# Symmetriser and antisymmetriser as orthogonal projectors

## 1. Premises and conventions

**One particle.** The one-particle space $\mathfrak h$ is a complex Hilbert space of finite dimension $d\ge1$, with orthonormal basis $|1\rangle,\dots,|d\rangle$. Spin is included in $\mathfrak h$. Inner products are antilinear in the first argument.

**$N$ particles.** Take $N\ge2$ and $\mathcal H=\mathfrak h^{\otimes N}$, with identity operator $I$. Write $|\phi_1,\dots,\phi_N\rangle=|\phi_1\rangle\otimes\dots\otimes|\phi_N\rangle$ and call the $k$-th position slot $k$. The inner product of product vectors is

$$\langle\phi_1,\dots,\phi_N|\psi_1,\dots,\psi_N\rangle=\prod_{k=1}^N\langle\phi_k|\psi_k\rangle. \tag{1}$$

The $d^N$ vectors $|i_1,\dots,i_N\rangle$ form an orthonormal basis of $\mathcal H$. Two linear operators that agree on all product vectors are therefore equal.

**Permutations.** $\mathfrak S_N$ is the group of the $N!$ permutations of $\{1,\dots,N\}$, with neutral element $\mathrm{id}$. Products are read from the right: $(\sigma\tau)(k)=\sigma(\tau(k))$. The cycle $(123)$ sends $1\to2\to3\to1$. Sums over $\sigma$ run over the whole group. Two facts of group theory are used.

*Sign.* Every permutation is a product of transpositions, and the parity of their number $m$ is fixed by the permutation. With $\operatorname{sgn}\sigma=(-1)^m$,

$$\operatorname{sgn}(\sigma\tau)=\operatorname{sgn}\sigma\,\operatorname{sgn}\tau,\qquad \operatorname{sgn}(\sigma^{-1})=\operatorname{sgn}\sigma. \tag{2}$$

*Rearrangement.* For fixed $\tau$, the maps $\sigma\mapsto\tau\sigma$, $\sigma\mapsto\sigma\tau$ and $\sigma\mapsto\sigma^{-1}$ are invertible, so each reorders the group. For any function $f$ on the group,

$$\sum_\sigma f(\sigma)=\sum_\sigma f(\tau\sigma)=\sum_\sigma f(\sigma\tau)=\sum_\sigma f(\sigma^{-1}). \tag{3}$$

**Permutation operators.** $P_\sigma$ moves the content of slot $k$ into slot $\sigma(k)$:

$$P_\sigma|\phi_1,\dots,\phi_N\rangle=|\phi_{\sigma^{-1}(1)},\dots,\phi_{\sigma^{-1}(N)}\rangle. \tag{4}$$

The right side is linear in each factor. Hence (4), imposed on the basis and extended linearly, holds for all product vectors. Cycles are written as subscripts:

$$P_{123}|\phi_1,\phi_2,\phi_3\rangle=|\phi_3,\phi_1,\phi_2\rangle,\qquad P_{132}|\phi_1,\phi_2,\phi_3\rangle=|\phi_2,\phi_3,\phi_1\rangle.$$

**Projectors.** An orthogonal projector is a linear operator $\Pi$ with $\Pi^2=\Pi=\Pi^\dagger$. Two such projectors are mutually orthogonal if their product is zero.

**Physical premises.** Sections 2–7 rest on the definitions above. Sections 8 and 9 use two further premises.

- *Indistinguishability.* Every observable of $N$ identical particles, the Hamiltonian included, commutes with every $P_\sigma$.
- *Symmetrisation postulate.* State vectors of identical bosons obey $P_\sigma\Psi=\Psi$ for all $\sigma$. State vectors of identical fermions obey $P_\sigma\Psi=\operatorname{sgn}(\sigma)\Psi$ for all $\sigma$. Electrons are fermions of spin $1/2$.

## 2. The permutation operators form a unitary representation

**Product rule.** Apply $P_\tau$ to $|\phi_1,\dots,\phi_N\rangle$. Slot $k$ then holds $\psi_k=\phi_{\tau^{-1}(k)}$. Apply $P_\sigma$ to the result. Slot $k$ now holds

$$\psi_{\sigma^{-1}(k)}=\phi_{\tau^{-1}(\sigma^{-1}(k))}=\phi_{(\sigma\tau)^{-1}(k)}.$$

This is the action of $P_{\sigma\tau}$. Product vectors span $\mathcal H$, so

$$P_\sigma P_\tau=P_{\sigma\tau},\qquad P_{\mathrm{id}}=I,\qquad P_\sigma^{-1}=P_{\sigma^{-1}}. \tag{5}$$

**Adjoint.** Let $\Phi$ and $\Psi$ be product vectors with factors $\phi_k$ and $\psi_k$. Use (1) and (4), and relabel the factors by $k=\sigma(l)$:

$$\langle\Phi|P_\sigma\Psi\rangle=\prod_k\langle\phi_k|\psi_{\sigma^{-1}(k)}\rangle=\prod_l\langle\phi_{\sigma(l)}|\psi_l\rangle=\langle P_{\sigma^{-1}}\Phi|\Psi\rangle.$$

Both sides are antilinear in $\Phi$ and linear in $\Psi$, so the identity extends to all vectors:

$$P_\sigma^\dagger=P_{\sigma^{-1}}=P_\sigma^{-1}. \tag{6}$$

Each $P_\sigma$ is unitary. A transposition is its own inverse, so its operator is also Hermitian. For the three-cycles, (6) gives $P_{123}^\dagger=P_{132}$.

## 3. The projector algebra

Define the symmetriser and the antisymmetriser by

$$S=\frac1{N!}\sum_\sigma P_\sigma,\qquad A=\frac1{N!}\sum_\sigma\operatorname{sgn}(\sigma)P_\sigma. \tag{7}$$

To treat both at once, let $\chi$ be either the constant function $1$ or the function $\operatorname{sgn}$, and put

$$\Pi_\chi=\frac1{N!}\sum_\sigma\chi(\sigma)P_\sigma,\qquad \Pi_1=S,\quad\Pi_{\operatorname{sgn}}=A.$$

In both cases $\chi$ is real, $\chi(\sigma)^2=1$, and by (2) $\chi(\sigma\tau)=\chi(\sigma)\chi(\tau)$ and $\chi(\sigma^{-1})=\chi(\sigma)$.

**Step 1: Hermiticity.** Take the adjoint term by term. Use the reality of $\chi$, then (6), then $\chi(\sigma)=\chi(\sigma^{-1})$:

$$\Pi_\chi^\dagger=\frac1{N!}\sum_\sigma\chi(\sigma)P_{\sigma^{-1}}=\frac1{N!}\sum_\sigma\chi(\sigma^{-1})P_{\sigma^{-1}}=\Pi_\chi. \tag{8}$$

The last equality is the rearrangement (3) for inversion.

**Step 2: absorption of a permutation.** Multiply by $P_\tau$ from the left and use (5). Since $\chi(\tau)^2=1$, one may write $\chi(\sigma)=\chi(\tau)\chi(\tau\sigma)$:

$$P_\tau\Pi_\chi=\frac1{N!}\sum_\sigma\chi(\sigma)P_{\tau\sigma}=\frac{\chi(\tau)}{N!}\sum_\sigma\chi(\tau\sigma)P_{\tau\sigma}=\chi(\tau)\Pi_\chi.$$

The last equality is again (3). Multiplication from the right goes the same way, with $\chi(\sigma)=\chi(\tau)\chi(\sigma\tau)$. Thus

$$P_\tau\Pi_\chi=\Pi_\chi P_\tau=\chi(\tau)\Pi_\chi. \tag{9}$$

**Step 3: products.** Let $\chi'$ also be $1$ or $\operatorname{sgn}$. Expand the left factor and apply (9) to each term:

$$\Pi_\chi\Pi_{\chi'}=\frac1{N!}\sum_\sigma\chi(\sigma)P_\sigma\Pi_{\chi'}=\Big[\frac1{N!}\sum_\sigma\chi(\sigma)\chi'(\sigma)\Big]\Pi_{\chi'}. \tag{10}$$

**Step 4: equal functions.** For $\chi=\chi'$ each of the $N!$ terms in the bracket is $1$. The bracket equals $1$, and $\Pi_\chi^2=\Pi_\chi$. This fixes the prefactor in (7): if $\Pi_\chi\ne0$, a nonzero multiple $z\Pi_\chi$ is idempotent when $z^2=z$, that is, for $z=1$.

**Step 5: different functions.** For $\chi\ne\chi'$ the sum in the bracket is $\sum_\sigma\operatorname{sgn}\sigma$. Because $N\ge2$, the group contains a transposition $\kappa$. By (3) and (2),

$$\sum_\sigma\operatorname{sgn}\sigma=\sum_\sigma\operatorname{sgn}(\kappa\sigma)=-\sum_\sigma\operatorname{sgn}\sigma.$$

The sum is therefore zero, and the product (10) vanishes in either order.

**Result.** For $N\ge2$ and finite $d\ge1$,

$$\boxed{\begin{gathered}S^\dagger=S=S^2,\qquad A^\dagger=A=A^2,\qquad SA=AS=0,\\ P_\sigma S=SP_\sigma=S,\qquad P_\sigma A=AP_\sigma=\operatorname{sgn}(\sigma)A.\end{gathered}} \tag{11}$$

$S$ and $A$ are mutually orthogonal projectors.

## 4. The subspaces onto which they project

Define the symmetric and antisymmetric subspaces:

$$\mathcal H_S=\{\Psi:P_\sigma\Psi=\Psi\ \text{for all }\sigma\},\qquad \mathcal H_A=\{\Psi:P_\sigma\Psi=\operatorname{sgn}(\sigma)\Psi\ \text{for all }\sigma\}.$$

**Ranges.** If $\Psi=\Pi_\chi\Phi$, then (9) gives $P_\sigma\Psi=\chi(\sigma)\Psi$. Conversely, if $P_\sigma\Psi=\chi(\sigma)\Psi$ for all $\sigma$, then

$$\Pi_\chi\Psi=\frac1{N!}\sum_\sigma\chi(\sigma)^2\,\Psi=\Psi,$$

so $\Psi$ lies in the range of $\Pi_\chi$. The range of $S$ is thus $\mathcal H_S$, and that of $A$ is $\mathcal H_A$. The $N!$ conditions that define either subspace reduce to one equation, $S\Psi=\Psi$ or $A\Psi=\Psi$.

**Orthogonality.** For any two vectors, $\langle S\Phi|A\Psi\rangle=\langle\Phi|SA\Psi\rangle=0$. Every symmetric vector is orthogonal to every antisymmetric vector.

**Weights.** For an orthogonal projector $\Pi$ one has $\Pi(I-\Pi)=0$, so the two terms of $\Psi=\Pi\Psi+(I-\Pi)\Psi$ are orthogonal. For a unit vector, Pythagoras' theorem gives

$$0\le\|\Pi\Psi\|^2=\langle\Psi|\Pi|\Psi\rangle\le1. \tag{12}$$

Call this number the weight of $\Pi$ in $\Psi$.

**Nearest vector.** Let $\Phi$ lie in the range of $\Pi$. Then so does $\Pi\Psi-\Phi$, and

$$\|\Psi-\Phi\|^2=\|(I-\Pi)\Psi\|^2+\|\Pi\Psi-\Phi\|^2.$$

The distance is least for $\Phi=\Pi\Psi$. Hence $S\Psi$ is the symmetric vector nearest to $\Psi$, and $A\Psi$ is the nearest antisymmetric one.

**Common eigenvectors.** Suppose $\Psi\ne0$ and $P_\sigma\Psi=\lambda(\sigma)\Psi$ for all $\sigma$, with complex numbers $\lambda(\sigma)$.

1. By (5), $\lambda(\sigma\tau)=\lambda(\sigma)\lambda(\tau)$ and $\lambda(\mathrm{id})=1$.
2. A transposition squares to $\mathrm{id}$, so its value of $\lambda$ is $+1$ or $-1$.
3. Any transposition can be written $(kl)=\nu\,(12)\,\nu^{-1}$, where $\nu(1)=k$ and $\nu(2)=l$. Since $\lambda(\nu)\lambda(\nu^{-1})=1$, all transpositions share one value.
4. Transpositions generate the group. The value $+1$ gives $\lambda=1$, and the value $-1$ gives $\lambda=\operatorname{sgn}$.

A common eigenvector of all $P_\sigma$ therefore lies in $\mathcal H_S$ or in $\mathcal H_A$.

## 5. When is $S+A$ the identity?

Define the remainder $Q=I-S-A$. It is Hermitian by (8). By (11), $(S+A)^2=S+A$, and so

$$Q^2=I-2(S+A)+(S+A)=Q,\qquad QS=S-S=0,\qquad QA=A-A=0.$$

$Q$ is a third orthogonal projector, orthogonal to the other two. With $\mathcal H_Q$ its range,

$$\mathcal H=\mathcal H_S\oplus\mathcal H_A\oplus\mathcal H_Q,\qquad \|\Psi\|^2=\|S\Psi\|^2+\|A\Psi\|^2+\|Q\Psi\|^2. \tag{13}$$

In the sum of the two operators (7), odd permutations cancel and even ones appear twice:

$$S+A=\frac2{N!}\sum_{\sigma\ \text{even}}P_\sigma. \tag{14}$$

**Two particles.** The group consists of $\mathrm{id}$ and the odd permutation $(12)$. Then

$$S=\tfrac12(I+P_{12}),\qquad A=\tfrac12(I-P_{12}),\qquad S+A=I. \tag{15}$$

Every two-particle vector is the sum of a symmetric and an antisymmetric vector, for any $d$.

**Three particles.** The three transpositions are odd. The cycles $(123)=(12)(23)$ and $(132)=(23)(12)$ are even. Therefore

$$S=\tfrac16(I+P_{12}+P_{13}+P_{23}+P_{123}+P_{132}),$$

$$A=\tfrac16(I-P_{12}-P_{13}-P_{23}+P_{123}+P_{132}),$$

and

$$S+A=\tfrac13(I+P_{123}+P_{132}),\qquad Q=\tfrac13(2I-P_{123}-P_{132}). \tag{16}$$

For $d\ge2$ the basis contains $|2,1,1\rangle$. By (4),

$$(S+A)|2,1,1\rangle=\tfrac13\big(|2,1,1\rangle+|1,2,1\rangle+|1,1,2\rangle\big).$$

The three basis vectors on the right are orthonormal. The image has squared norm $1/3$, whereas $|2,1,1\rangle$ has norm $1$. Hence $S+A\ne I$, and by (13) the weight of $Q$ in this vector is $2/3$.

**Any $N\ge3$ with $d\ge2$.** Let $\Xi_k$ be the basis vector with state $2$ in slot $k$ and state $1$ in all other slots. Slots 2 and 3 of $\Xi_1$ hold the same state, so $P_{23}\Xi_1=\Xi_1$. By (11),

$$A\Xi_1=AP_{23}\Xi_1=-A\Xi_1,\qquad\text{so}\quad A\Xi_1=0.$$

Further, $P_\sigma\Xi_1=\Xi_{\sigma(1)}$, and each value of $\sigma(1)$ occurs for $(N-1)!$ permutations. Thus

$$S\Xi_1=\frac1N\sum_{k=1}^N\Xi_k,\qquad\|S\Xi_1\|^2=\frac1N,\qquad\|Q\Xi_1\|^2=1-\frac1N>0. \tag{17}$$

**The case $d=1$.** Here $\mathcal H$ is spanned by $|1,\dots,1\rangle$ and every $P_\sigma$ equals $I$. Then $S=I$, and $A=0$ by Step 5.

**Result.** For $N\ge2$,

$$\boxed{S+A=I\iff N=2\ \text{ or }\ d=1.} \tag{18}$$

By (9), $Q$ commutes with every $P_\sigma$, so permutations map $\mathcal H_Q$ into itself. By Section 4, $\mathcal H_Q$ contains no common eigenvector of all $P_\sigma$. Each nonzero vector in it is carried by some permutation into a vector that is not a multiple of itself.

## 6. Dimensions from traces

An orthogonal projector is Hermitian, so it has an orthonormal eigenbasis. Its eigenvalues obey $\lambda^2=\lambda$ and are $0$ or $1$. Its trace therefore equals its rank, the dimension of its range.

**Trace of a permutation.** The diagonal element $\langle i_1,\dots,i_N|P_\sigma|i_1,\dots,i_N\rangle$ is $1$ if $i_k=i_{\sigma^{-1}(k)}$ for all $k$, and $0$ otherwise. The condition says that the index is constant along each cycle of $\sigma$. Let $c(\sigma)$ be the number of cycles, with fixed points counted as cycles of length one. Each cycle offers $d$ choices, so

$$\operatorname{tr}P_\sigma=d^{\,c(\sigma)}. \tag{19}$$

A cycle of length $\ell$ is a product of $\ell-1$ transpositions. The lengths add up to $N$, so $\operatorname{sgn}\sigma=(-1)^{N-c(\sigma)}$.

**Sum over the group.** Put $Z_N(x)=\sum_\sigma x^{c(\sigma)}$, with $Z_1(x)=x$. Each permutation of $N$ labels arises once from a permutation of $N-1$ labels, in one of two ways:

- the label $N$ is added as a fixed point, which raises $c$ by one;
- the label $N$ is inserted into a cycle directly after one of the $N-1$ old labels, which leaves $c$ unchanged.

Hence $Z_N(x)=(x+N-1)Z_{N-1}(x)$, and by induction

$$Z_N(x)=x(x+1)\cdots(x+N-1).$$

Insert (19) into the traces of (7):

$$\dim\mathcal H_S=\frac{Z_N(d)}{N!}=\binom{d+N-1}{N},\qquad \dim\mathcal H_A=\frac{(-1)^NZ_N(-d)}{N!}=\binom dN. \tag{20}$$

For $N>d$ the product $(-1)^NZ_N(-d)=d(d-1)\cdots(d-N+1)$ contains a zero factor, so $A=0$.

**The remainder.** For $N=2$,

$$\operatorname{tr}Q=d^2-\tfrac12d(d+1)-\tfrac12d(d-1)=0.$$

For $N=3$, use (16) with $\operatorname{tr}I=d^3$ and $\operatorname{tr}P_{123}=\operatorname{tr}P_{132}=d$:

$$\operatorname{tr}Q=\tfrac23\,d\,(d^2-1). \tag{21}$$

This is zero for $d=1$ and positive for $d\ge2$, in agreement with (18).

## 7. Projected product vectors

Let $\Phi=|\phi_1,\dots,\phi_N\rangle$, with factors that need not be orthogonal. Its Gram matrix is $G_{kl}=\langle\phi_k|\phi_l\rangle$. Hermiticity and idempotence reduce the double sum over permutations in $\|\Pi_\chi\Phi\|^2$ to a single sum:

$$\|\Pi_\chi\Phi\|^2=\langle\Phi|\Pi_\chi|\Phi\rangle=\frac1{N!}\sum_\sigma\chi(\sigma)\prod_kG_{k,\sigma^{-1}(k)}=\frac1{N!}\sum_\sigma\chi(\sigma)\prod_kG_{k,\sigma(k)}.$$

The last step uses (3) and $\chi(\sigma^{-1})=\chi(\sigma)$. For $\chi=\operatorname{sgn}$ the sum is Leibniz's formula for the determinant. For $\chi=1$ it defines the permanent. Thus

$$\|A\Phi\|^2=\frac{\det G}{N!},\qquad\|S\Phi\|^2=\frac{\operatorname{per}G}{N!}. \tag{22}$$

For two unit vectors $\phi_1,\phi_2$ this reads

$$\|S\Phi\|^2=\tfrac12\big(1+|\langle\phi_1|\phi_2\rangle|^2\big),\qquad\|A\Phi\|^2=\tfrac12\big(1-|\langle\phi_1|\phi_2\rangle|^2\big). \tag{23}$$

The two weights add up to $1$, as (15) requires.

**Vanishing of $A\Phi$.** For any coefficients $z_k$,

$$\sum_{k,l}z_k^*G_{kl}z_l=\Big\|\sum_kz_k\phi_k\Big\|^2.$$

So $G$ is positive definite for linearly independent factors and singular for dependent ones. By (22), $A\Phi=0$ if and only if the factors are linearly dependent. For independent factors the normalised projection is the Slater determinant

$$\Psi=\sqrt{\frac{N!}{\det G}}\;A\Phi. \tag{24}$$

For orthonormal factors $\det G=1$, and $\Psi=\sqrt{N!}\,A\Phi$.

**Occupation numbers.** Let state $i$ occur $n_i$ times in the basis vector $|i_1,\dots,i_N\rangle$. Then $G_{kl}=\delta_{i_ki_l}$. The permanent counts the permutations that shuffle equal indices among themselves, so $\operatorname{per}G=\prod_in_i!$. The normalised projections are

$$\sqrt{\frac{N!}{\prod_in_i!}}\;S|i_1,\dots,i_N\rangle\quad(i_1\le\dots\le i_N),\qquad\sqrt{N!}\;A|i_1,\dots,i_N\rangle\quad(i_1<\dots<i_N). \tag{25}$$

By (11), reordering the indices changes a projection at most by a sign, and a repeated index makes the antisymmetric projection vanish. The vectors (25) therefore span $\mathcal H_S$ and $\mathcal H_A$. Different sets of occupation numbers involve disjoint sets of basis vectors and give orthogonal projections. Hence (25) provides orthonormal bases of both subspaces, labelled by the $n_i$.

## 8. Consequences of the physical premises

**States.** By Section 4, the symmetrisation postulate says $S\Psi=\Psi$ for bosons and $A\Psi=\Psi$ for fermions. By (25), the occupation numbers of fermions are $0$ or $1$, which is the Pauli principle. For $N\ge3$ and $d\ge2$, the nonzero vectors of $\mathcal H_Q$ are states of neither kind of particle.

**Observables.** An observable $O$ commutes with each $P_\sigma$, hence with $S$ and $A$. Then

$$SOA=OSA=0,\qquad AOA=OA^2=OA. \tag{26}$$

By the first relation, no observable has a matrix element between a symmetric and an antisymmetric vector. By the second, one antisymmetriser suffices in a matrix element between Slater determinants. For two independent unit vectors $\phi_1,\phi_2$, equations (15), (24) and (26) give

$$\langle\Psi|O|\Psi\rangle=\frac{\langle\phi_1,\phi_2|O|\phi_1,\phi_2\rangle-\langle\phi_1,\phi_2|O|\phi_2,\phi_1\rangle}{1-|\langle\phi_1|\phi_2\rangle|^2}. \tag{27}$$

The two terms in the numerator are called the direct and the exchange term.

**Time evolution.** Take a time-independent Hamiltonian $H$. The operator $U(t)=\exp(-iHt/\hbar)$ is a power series in $H$ and so commutes with $\Pi_\chi$. If $\Pi_\chi\Psi=\Psi$, then $\Pi_\chi U(t)\Psi=U(t)\Psi$. A state that obeys the postulate at one time obeys it at all times.

## 9. Illustration: two electrons of H₂ in a minimal basis

**Model.** Fix two protons a distance $R$ apart. Place one normalised 1s function on each:

$$a=\sqrt{\zeta^3/\pi}\;e^{-\zeta r_a},\qquad b=\sqrt{\zeta^3/\pi}\;e^{-\zeta r_b}.$$

Here $r_a$ and $r_b$ are the distances from the protons. With $a_0$ the Bohr radius, the assumed parameters are $R/a_0$ = 1.4 and $\zeta a_0$ = 1. All numbers below belong to this model.

**Overlap.** Put $\rho=\zeta R$. Use the coordinates $\xi=(r_a+r_b)/R\ge1$ and $\eta=(r_a-r_b)/R\in[-1,1]$, with the azimuth $\varphi$ about the axis. The volume element is $(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$, and $ab=(\zeta^3/\pi)e^{-\rho\xi}$. Integration over $\varphi$ and $\eta$ leaves

$$s=\langle a|b\rangle=\frac{\rho^3}{4}\int_1^\infty\Big(2\xi^2-\frac23\Big)e^{-\rho\xi}\,d\xi=e^{-\rho}\Big(1+\rho+\frac{\rho^2}{3}\Big). \tag{28}$$

The assumed parameters give $s$ = 0.753.

**One-particle basis.** The combinations

$$g=\frac{a+b}{\sqrt{2(1+s)}},\qquad u=\frac{a-b}{\sqrt{2(1-s)}}$$

are orthonormal. Inverting gives $a=c_gg+c_uu$ and $b=c_gg-c_uu$, where $c_g=\sqrt{(1+s)/2}$ = 0.936 and $c_u=\sqrt{(1-s)/2}$ = 0.351. The four spin orbitals $g{\uparrow},g{\downarrow},u{\uparrow},u{\downarrow}$ form an orthonormal basis of $\mathfrak h$, so $d=4$.

For $N=2$ the space $\mathcal H$ has dimension $16$. By (20), $S$ has rank $10$ and $A$ has rank $6$. The ranks add up to $16$, so $Q=0$.

**Orbital and spin parts.** Exchanging two slots exchanges both their orbital and their spin factors: $P_{12}=P_{\rm orb}P_{\rm sp}$. The two exchanges commute. Each acts on a pair of two-dimensional spaces and has its own projectors (15), of rank $3$ (symmetric) and $1$ (antisymmetric). Insert $P_{\rm orb}=S_{\rm orb}-A_{\rm orb}$ and $P_{\rm sp}=S_{\rm sp}-A_{\rm sp}$ into (15), together with $I=(S_{\rm orb}+A_{\rm orb})(S_{\rm sp}+A_{\rm sp})$:

$$S=S_{\rm orb}S_{\rm sp}+A_{\rm orb}A_{\rm sp},\qquad A=S_{\rm orb}A_{\rm sp}+A_{\rm orb}S_{\rm sp}. \tag{29}$$

The four products are mutually orthogonal projectors. Their ranks are $9$ and $1$ within $S$, and $3$ and $3$ within $A$.

Let $\mathbf j_1,\mathbf j_2$ be the two spins and $\mathbf J$ their sum. The operator $\mathbf j_1\cdot\mathbf j_2=j_{1z}j_{2z}+\tfrac12(j_{1+}j_{2-}+j_{1-}j_{2+})$ multiplies $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$ by $\hbar^2/4$. It maps $|{\uparrow\downarrow}\rangle$ to $\hbar^2\big(\tfrac12|{\downarrow\uparrow}\rangle-\tfrac14|{\uparrow\downarrow}\rangle\big)$, and likewise with the arrows reversed. Hence $\mathbf j_1\cdot\mathbf j_2=\tfrac14\hbar^2(2P_{\rm sp}-I)$, and

$$\mathbf J^2=\tfrac32\hbar^2I+2\,\mathbf j_1\cdot\mathbf j_2=2\hbar^2S_{\rm sp}.$$

So $S_{\rm sp}$ projects onto total spin $1$ and $A_{\rm sp}$ onto total spin $0$. The six-dimensional space of the two electrons consists of three singlets and one triplet.

**Weights.** Put one electron in each atomic orbital and take the unit vectors

$$\Phi_{\uparrow\downarrow}=|a{\uparrow},b{\downarrow}\rangle,\qquad\Phi_{\uparrow\uparrow}=|a{\uparrow},b{\uparrow}\rangle.$$

Each is an orbital vector times a spin vector, so the weight of each product in (29) factorises. By (23), the weights of $S_{\rm orb}$ and $A_{\rm orb}$ in $|a,b\rangle$ are

$$w_+=\tfrac12(1+s^2),\qquad w_-=\tfrac12(1-s^2).$$

The weights of $S_{\rm sp}$ and $A_{\rm sp}$ are both $1/2$ in $|{\uparrow\downarrow}\rangle$. In $|{\uparrow\uparrow}\rangle$ they are $1$ and $0$.

| Projector | Part of | Total spin | Weight in $\Phi_{\uparrow\downarrow}$ | Weight in $\Phi_{\uparrow\uparrow}$ |
|---|---|---|---|---|
| $S_{\rm orb}S_{\rm sp}$ | $S$ | 1 | $w_+/2$ = 0.392 | $w_+$ = 0.783 |
| $A_{\rm orb}A_{\rm sp}$ | $S$ | 0 | $w_-/2$ = 0.108 | 0 |
| $S_{\rm orb}A_{\rm sp}$ | $A$ | 0 | $w_+/2$ = 0.392 | 0 |
| $A_{\rm orb}S_{\rm sp}$ | $A$ | 1 | $w_-/2$ = 0.108 | $w_-$ = 0.217 |

Each column of weights adds up to $w_++w_-=1$, which expresses $S+A=I$. The last two rows add up to the weight of $A$.

The plot below shows the weights $w_+$ of $S$ and $w_-$ of $A$ in $\Phi_{\uparrow\uparrow}$, together with the overlap $s$, against the proton distance at fixed $\zeta a_0$ = 1; the vertical line marks $R/a_0$ = 1.4, the value used in the table. As $R\to0$ the two factors become linearly dependent, and the weight of $A$ vanishes. At large $R$ the overlap dies out and both weights tend to $1/2$, the value they have in $\Phi_{\uparrow\downarrow}$ at every distance.

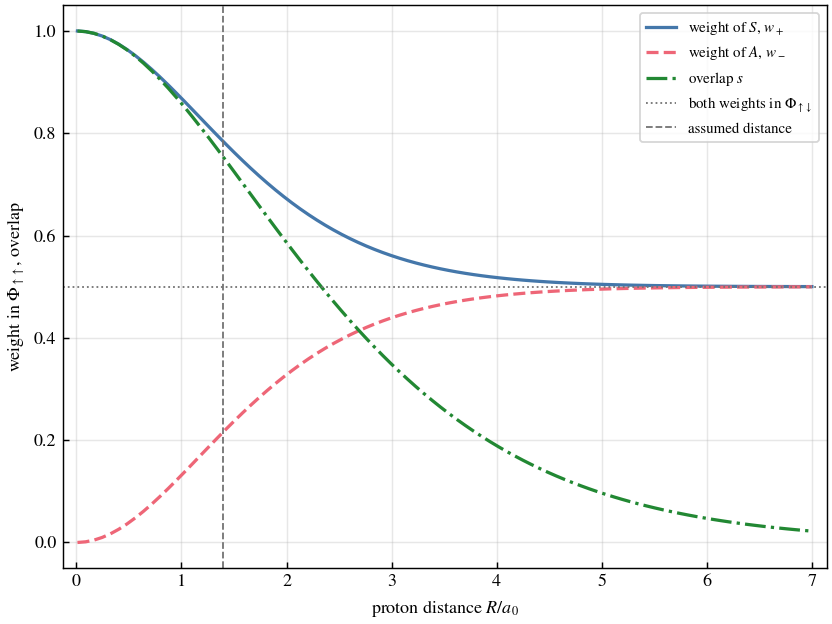

**Parallel spins.** The weight of $A$ is $w_-$ = 0.217. By (24), the normalised electron state is $A\Phi_{\uparrow\uparrow}$ multiplied by $\sqrt{2/(1-s^2)}$ = 2.15. To identify it, expand $a$ and $b$ in $g$ and $u$. The terms with a repeated spin orbital vanish under $A$, and the two mixed terms add by (11):

$$A\Phi_{\uparrow\uparrow}=-2c_gc_u\,A|g{\uparrow},u{\uparrow}\rangle=-\sqrt{1-s^2}\;A|g{\uparrow},u{\uparrow}\rangle.$$

The normalised state is $-\sqrt2\,A|g{\uparrow},u{\uparrow}\rangle$, which is one of the basis vectors (25) up to its sign. It has total spin $1$.

**Opposite spins.** The spin orbitals $a{\uparrow}$ and $b{\downarrow}$ are orthogonal, so the weight of $A$ is $1/2$. The normalised electron state is $\sqrt2\,A\Phi_{\uparrow\downarrow}$. By (29), $A_{\rm sp}A=S_{\rm orb}A_{\rm sp}$ and $S_{\rm sp}A=A_{\rm orb}S_{\rm sp}$, so the spin probabilities are twice the last two entries of its column. A measurement of the total spin in this state gives $0$ with probability $w_+$ = 0.783 and $1$ with probability $w_-$ = 0.217.